# Saturation current of a metallic nanotube: a one-electron model

**Result.** If an electron backscatters at once when its net energy gain reaches the phonon energy $\hbar\Omega$, the mean current in four channels is

$$I_0=\frac{4e}{h}\,\hbar\Omega .$$

For $\hbar\Omega=$ 0.16 eV this is 24.8 µA. One electron and two levels per channel suffice to derive it. More electrons then extend the model to a tube of length 1000 nm.

## Premises and conventions

- The tube is closed into a ring of length $L$. A constant voltage $V>0$ acts around the ring, so the force on an electron is $eV/L$.
- $e>0$ is the elementary charge. Positive $k$ points along the force. The current $I$ is counted positive when electrons move along the force.
- There are four independent, identical channels: two orbital and two spin. Each has the model band $E=\hbar v|k|$, with right movers at $k>0$, left movers at $k<0$, and an assumed speed $v=$ 8 × 10⁵ m/s.
- The phonon has the single energy $\hbar\Omega$ and supplies the wave vector that the transition needs. This represents the zone-boundary mode.
- The temperature is zero, so no phonon is absorbed. An electron emits a phonon as soon as an empty level lies $\hbar\Omega$ below it. There is no other scattering.

Dimensionless quantities simplify the algebra:

$$q=\frac{kL}{2\pi},\qquad M=\frac{\hbar\Omega}{\Delta},\qquad \Delta=\frac{hv}{L}.$$

Then $E=\Delta|q|$, and the levels of the ring are spaced by 1 in $q$. The force gives $\hbar\,dk/dt=eV/L$, so every level moves up by one spacing in the time

$$\tau=\frac{h}{eV}.$$

At $V=$ 1 V, $\tau=$ 4.14 fs.

## One electron, two levels

Take a ring short enough that $0<M<1$, with one electron per channel. Let the electron be at $q$, with $0<q<1$. The nearest empty level on the left-moving side is at $q-1$. The energy released by a jump to it is

$$\Delta\left(|q|-|q-1|\right)=\Delta(2q-1).$$

Setting this equal to $\hbar\Omega=M\Delta$ gives the emission point and the landing point:

$$q_+=\frac{1+M}{2},\qquad q_-=q_+-1=-\frac{1-M}{2}.$$

After landing at $q_-$, the electron moves left while its energy falls. It passes $q=0$, moves right, and reaches $q_+$ after a time $\tau$. The cycle then repeats.

The velocity is $-v$ for a fraction $(1-M)/2$ of the cycle and $+v$ for the remaining fraction $(1+M)/2$. The mean velocity is therefore $Mv$, and one channel carries

$$\langle I\rangle=\frac{e}{L}\,Mv=\frac{e}{L}\,\frac{\hbar\Omega L}{hv}\,v=\frac{e}{h}\,\hbar\Omega .$$

Both $v$ and $L$ cancel. The voltage is absent as well: a larger $V$ shortens both parts of the cycle by the same factor. Four channels give $I_0$.

## From one electron to the full tube

For larger $M$, put $N>M$ electrons in each channel. They fill $N$ consecutive levels, the highest at $q$ and the lowest at $q-N+1$. The neighbouring empty levels are at $q-N$ and $q+1$.

**Emission point.** The electron at $q$ can drop to $q-N$ when

$$|q|-|q-N|=M .$$

For $0<q<N$ this reads $2q-N=M$, so

$$q_+=\frac{N+M}{2},\qquad q_-=q_+-N=-\frac{N-M}{2}.$$

The condition $N>M$ makes $q_-$ negative, so the electron lands among the left movers.

**No competing emission.** During a cycle $q$ runs from $q_+-1$ to $q_+$, hence $2q\ge N+M-2$. It follows that $q+1>N-1-q$, so the empty level at $q+1$ lies above every occupied level and cannot receive an electron. The lowest empty level is then $q-N$. If the lower end of the filled run has the highest occupied energy, that end is at negative $q$ and lies below the level $q-N$, so no emission is possible. Otherwise the electron at the top of the run has the highest energy and is the first to reach the threshold.

**Mean current.** In one period each electron sweeps one unit of $q$. Together the $N$ electrons sweep the interval from $q_-$ to $q_+$ once. The mean current per channel is therefore

$$\langle I\rangle=\frac{ev}{L}\int_{q_-}^{q_+}\operatorname{sgn}(q)\,dq
=\frac{ev}{L}\left(q_+-|q_-|\right)=\frac{ev}{L}M=\frac{e}{h}\hbar\Omega .$$

The number of electrons cancels too.

**Energy balance.** Each channel emits one phonon per period, and its filled levels are then the same as one period earlier. The work done by the voltage must equal the phonon energy:

$$\langle I\rangle V\tau=\hbar\Omega .$$

With $\tau=h/(eV)$ this again gives $\langle I\rangle=(e/h)\hbar\Omega$.

## Numbers

The short ring has an assumed length of 10 nm. The long ring has the length of the tube and the smallest whole number of electrons above $M$. For this smallest $N$, $|q_-|\le 1/2$, so at most one electron per channel moves left at any time. With the four channels in step, the current switches between two values:

$$I_{\text{low}}=\frac{4ev}{L}(N-2),\qquad I_{\text{high}}=\frac{4ev}{L}N .$$

The lower value lasts for the fraction $(N-M)/2$ of each period.

| Quantity | One-electron ring | Tube-length ring |
|---|---:|---:|
| $L$ (nm) | 10 | 1000 |
| $\Delta$ (meV) | 331 | 3.31 |
| $M$ | 0.484 | 48.4 |
| $N$ per channel | 1 | 49 |
| $I_{\text{low}}$ (µA) | −51.3 | 24.1 |
| $I_{\text{high}}$ (µA) | 51.3 | 25.1 |
| Fraction of time at $I_{\text{low}}$ | 0.258 | 0.320 |
| Mean current (µA) | 24.8 | 24.8 |

The level spacings and instantaneous currents depend on the assumed $v$. The mean current does not.

## Comparison with the general statement

The general argument uses continuous levels. Let right movers be filled up to $\mu_R$ and left movers up to $\mu_L$. Each direction of one channel has $1/(hv)$ states per unit length and energy. The excess of right movers per unit length is $(\mu_R-\mu_L)/(hv)$, and multiplying by $ev$ gives the current of one channel. Four channels give

$$I=4ev\,\frac{\mu_R-\mu_L}{hv}=\frac{4e}{h}(\mu_R-\mu_L).$$

The force raises $\mu_R$ and lowers $\mu_L$. Once their difference reaches $\hbar\Omega$, immediate emission transfers electrons from right to left and holds the difference there:

$$\mu_R-\mu_L=\hbar\Omega\quad\Longrightarrow\quad I=I_0 .$$

The ring gives the same value as a time average, for every $L$. What changes with length is the ripple. For the smallest allowed $N$,

$$\frac{I_{\text{high}}-I_{\text{low}}}{I_0}=\frac{2}{M}=\frac{2hv}{\hbar\Omega L}.$$

This ratio is 4.14 for the short ring and 0.0414 for the tube-length ring. It tends to zero as $L\to\infty$, where the discrete model yields the steady current of the continuous argument.

The one-electron ring and the tube-length ring pass the same charge in each period, but the short ring does so with a large swing and the long one almost steadily. The plot shows the charge passed since an emission, in units of $I_0\tau$, for $L=$ 10 nm and 1000 nm, with $\hbar\Omega=$ 0.16 eV, $v=$ 8 × 10⁵ m/s and the four channels in step. After each emission the charge of the short ring first runs backward, then catches up with that of the long ring at the end of the period.

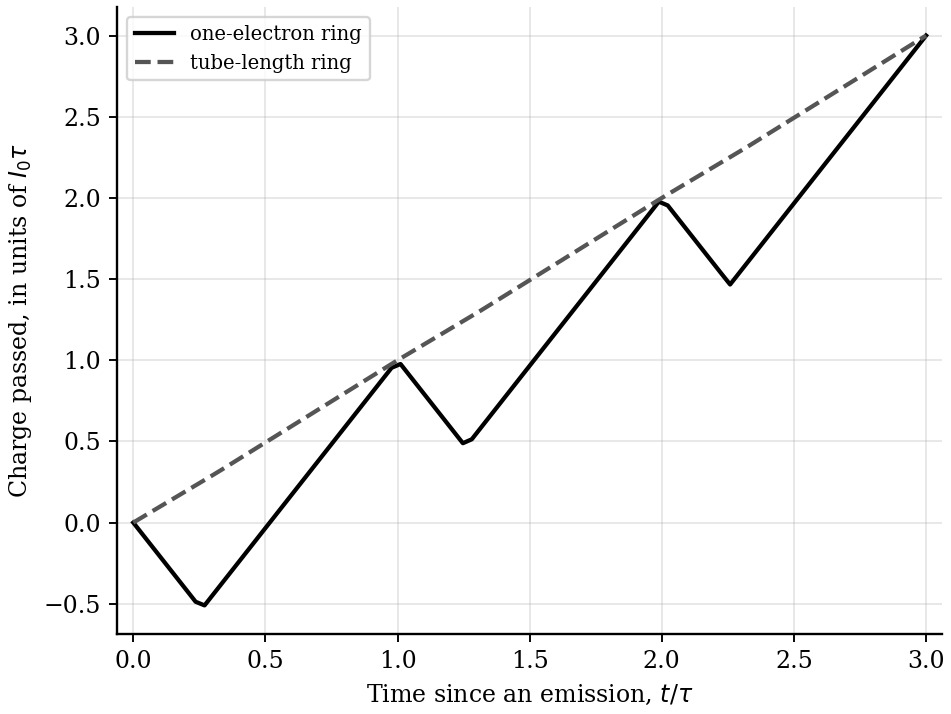

The energy gain in the result is a net gain between two emissions. An electron lands at energy $\Delta|q_-|$, first loses this energy as a left mover, and then gains $\Delta q_+$ as a right mover. The difference is $\Delta(q_+-|q_-|)=\hbar\Omega$.